Charge division between the two ends of a fin

Electron–hole pairs are born at position x in a fin that occupies 0 < y < L. Here y is the running coordinate along the fin and x the fixed birthplace. The problems below derive the fraction of pairs that reaches each end, then apply it to a silicon-on-insulator resistor strip.

Premises. The fin is p-type and uniformly doped. Excess electrons are few compared with holes, and the equilibrium electron density is set to zero. Electrons diffuse with constant diffusivity D, feel no field, and recombine with lifetime τ. The side walls neither pass nor consume carriers, so one coordinate suffices once the density is integrated over the cross-section. Both ends absorb: the excess density vanishes there. The diffusion length is d = √(Dτ), and q > 0 is the elementary charge.

PROBLEM 1. Remove time from the diffusion problem

N pairs are born at x at time zero. Let n(y,t) be the expected number of excess electrons per unit length. Express the fractions that reach y = 0, reach y = L, and recombine through a function of position alone.

Solution. The density obeys

∂n/∂t = D ∂²n/∂y² − n/τ,
n(0,t) = n(L,t) = 0, n(y,0) = N δ(y − x).

Define the time-integrated density per pair,

U(y) = (1/N) ∫₀^∞ n(y,t) dt.

U(y) dy is the mean time that an electron spends between y and y + dy. Integrate the diffusion equation over all times and divide by N. Since n dies out at late times, the left side gives −δ(y − x), and

D U″ − U/τ = −δ(y − x), U(0) = U(L) = 0.

The particle flux in the +y direction is −D ∂n/∂y. Arrival at the left end is flux in the −y direction, which reverses the sign there. The three fractions are therefore

f₀ = D U′(0),
f_L = −D U′(L),
f_r = (1/τ) ∫₀^L U dy.

Integrating the equation for U over the fin gives −f_L − f₀ − f_r = −1. Every pair is accounted for:

f₀ + f_L + f_r = 1.

PROBLEM 2. Find the fraction reaching each end

Solve for U and obtain f₀ and f_L.

Solution. Away from x the equation is U″ = U/d². The solutions that vanish at the respective ends are sinh(y/d) on the left and sinh((L − y)/d) on the right. Continuity at y = x is built in by writing

U = C sinh((L − x)/d) sinh(y/d) for y < x,
U = C sinh(x/d) sinh((L − y)/d) for y > x.

The delta function fixes the jump in slope: U′(x⁺) − U′(x⁻) = −1/D. Inserting the two pieces gives

−(C/d) [sinh(x/d) cosh((L − x)/d) + cosh(x/d) sinh((L − x)/d)] = −1/D.

By the addition theorem the bracket equals sinh(L/d), so

C = d / (D sinh(L/d)).

The end slopes are U′(0) = (C/d) sinh((L − x)/d) and U′(L) = −(C/d) sinh(x/d). Hence

f₀ = sinh((L − x)/d) / sinh(L/d),
f_L = sinh(x/d) / sinh(L/d).

Two checks follow at once. A pair born at x → 0 gives f₀ → 1 and f_L → 0. Exchanging x with L − x exchanges the two fractions, as the mirror symmetry of the fin requires.

PROBLEM 3. Find what is lost, and how loss shifts the division

Obtain the recombined fraction. Then decide whether recombination makes the division between the ends more or less even.

Solution. Apply sinh a + sinh b = 2 sinh((a + b)/2) cosh((a − b)/2) to the sum f₀ + f_L, and write the denominator as 2 sinh(L/(2d)) cosh(L/(2d)). The common factor cancels:

f_r = 1 − cosh((L/2 − x)/d) / cosh(L/(2d)).

The loss is largest for birth at the centre, where the numerator has its minimum.

The ratio of the two arrivals is

f₀/f_L = sinh((L − x)/d) / sinh(x/d).

The function sinh(u)/u = 1 + u²/6 + … has positive coefficients, so it rises with u for u > 0. For x < L/2 this gives

f₀/f_L > (L − x)/x.

The right side is the ratio without recombination, as Problem 4 shows. Recombination thus makes the division less even: it removes a larger share of the electrons bound for the farther end.

PROBLEM 4. Take the limits of weak and strong recombination

Find f₀ for L much shorter than d, including the first correction. Then find f₀ for an end at y = 0 with the other end moved to infinity.

Solution. Put ξ = x/L and λ = L/d, and let λ → 0 at fixed ξ. With sinh u = u + u³/6 + …,

f₀ = (1 − ξ) [1 + (1 − ξ)²λ²/6 + …] / [1 + λ²/6 + …]
= (1 − ξ) [1 − ξ(2 − ξ)λ²/6 + …].

The leading term is the linear law

f₀ → 1 − x/L, f_L → x/L.

The same expansion of the result of Problem 3 gives

f_r = ξ(1 − ξ)λ²/2 + … = x(L − x)/(2Dτ) + ….

Since f_r = (1/τ) ∫ U dy, the mean time an electron spends in the fin is τ f_r. It tends to x(L − x)/(2D), which no longer contains the lifetime.

For the other limit, write the hyperbolic sines as exponentials:

f₀ = e^(−x/d) [1 − e^(−2(L − x)/d)] / [1 − e^(−2L/d)].

With x and d fixed and L → ∞, both brackets tend to 1 and f₀ → e^(−x/d). The ratio x/d then sets the collection, whereas in the linear law the ratio x/L sets it.

The fraction f₀ is plotted against the birthplace x/L for pairs born at a single point, with L/d held at 1, 3 and 10, together with the linear law. As L/d grows, the curve sags further below the straight line. At the largest value, only pairs born near the left end still have an appreciable chance of reaching it.

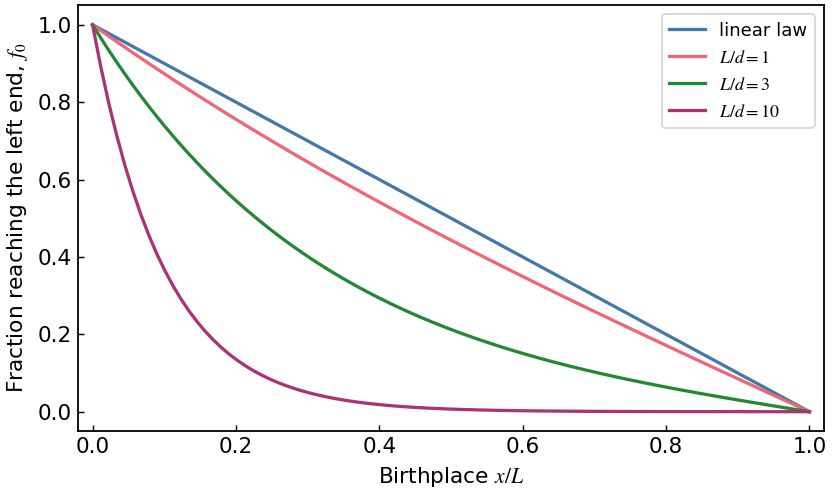

PROBLEM 5. Spread the track over a finite width

A track lays down its pairs uniformly between x − w/2 and x + w/2, with the whole interval inside the fin. Find the new fractions.

Solution. The diffusion equation is linear, so the fraction for the track is the average of f₀ over the birthplaces. The integral needed is

(1/w) ∫ sinh((L − y)/d) dy
= (d/w) [cosh((L − x + w/2)/d) − cosh((L − x − w/2)/d)]
= S sinh((L − x)/d),

taken from y = x − w/2 to y = x + w/2, with

S = sinh(w/(2d)) / (w/(2d)).

The same factor appears for the right end. Thus

f₀ = S sinh((L − x)/d) / sinh(L/d),
f_L = S sinh(x/d) / sinh(L/d),
f_r = 1 − f₀ − f_L.

The width leaves the ratio f₀/f_L unchanged. It raises both arrivals because S > 1 for w > 0, and S → 1 when w/d → 0.

PROBLEM 6. Separate arriving electrons from terminal charge

The fin is now a resistor with ohmic ends. The left end is held at a voltage V above the right end. Excess holes equal excess electrons in number at each point, and the contacts drop no voltage. What net extra charge flows through the circuit?

Solution. Count current as positive in the +y direction. Let μₙ and μₚ be the mobilities, Dₙ = D and Dₚ the diffusivities, and G the dark conductance multiplied by L. With b = q(μₙ + μₚ), the current is

I = (G + bn) E + q(Dₙ − Dₚ) ∂n/∂y.

Neutrality makes I the same at every y. Divide by G + bn and integrate along the strip. The diffusion term integrates to a multiple of ln(G + bn), which has equal values at the two ends because n vanishes at both. It drops out, and ∫ E dy = V leaves

I = V / ∫₀^L dy/(G + bn).

At V = 0 the current is zero. Each end then receives as many holes as electrons, so f₀ and f_L describe how the electrons divide, while the net charge in the external circuit is zero. The internal field is proportional to ∂n/∂y to first order, so its drift term in the electron equation is of second order in n. This justifies the field-free equation for few excess electrons.

For small V, expand to first order in n:

I − GV/L = (bV/L²) ∫₀^L n dy.

Integrate over time and use ∫∫ n dy dt = Nτ f_r. To first order in both n and V, the extra charge is

ΔQ = q(μₙ + μₚ) V N τ f_r / L².

The Einstein relation for nondegenerate electrons, D = μₙkT/q, turns this into

ΔQ = qN (1 + μₚ/μₙ) (qV/kT) (d/L)² f_r.

The terminal pulse depends on the time electrons spend in the strip, and f_r measures that time in units of τ.

PROBLEM 7. Apply the result to a silicon-on-insulator resistor strip

A model p-type strip at 300 K has length 2000 nm, width 1000 nm and thickness 100 nm. A track creates 1000 pairs, spread uniformly over 200 nm of the length and centred 500 nm from the left end. The assumed hole density is 10¹⁸ cm⁻³. The assumed mobilities are 400 cm²/(V s) for electrons and 200 cm²/(V s) for holes. Compare two assumed lifetimes, 1 ns and 100 ns. The bias is 1 mV. Find the electron division and the extra terminal charge.

Solution. First check the two small quantities. The initial excess density, averaged over the cross-section, is 0.050 of the hole density. The bias gives qV/kT = 0.039. The first-order formulas are used on this basis.

The Einstein relation gives D = 10.3 cm²/s. The diffusion lengths and fractions, with the track width included through S, are:

Lifetime 1 ns:
d = 1020 nm
f₀ = 0.592
f_L = 0.146
f_r = 0.262

Lifetime 100 ns:
d = 1.02 × 10⁴ nm
f₀ = 0.7479
f_L = 0.2485
f_r = 0.00360

The linear law predicts f₀ = 1 − x/L = 0.750. With the longer lifetime, the full result lies 0.28 percent below it. The first correction of Problem 4, evaluated at the track centre, predicts 0.28 percent.

With the shorter lifetime, the linear law overstates the left-end arrivals by a factor 1.27. Of the electrons that do reach an end, the left end receives the share f₀/(f₀ + f_L) = 0.802. This exceeds 1 − x/L, as Problem 3 requires for a track left of centre.

In numbers of electrons, the shorter lifetime sends 592 to the left end and 146 to the right end, while 262 recombine inside the strip.

The extra terminal charge is ΔQ = 3.92 q for the shorter lifetime and 5.39 q for the longer one. The longer lifetime gives the larger pulse although fewer pairs recombine, because the electrons spend more time in the strip: τ f_r rises from 0.262 ns to 0.360 ns. At zero bias ΔQ vanishes for both lifetimes, while the electrons still divide between the ends according to f₀ and f_L.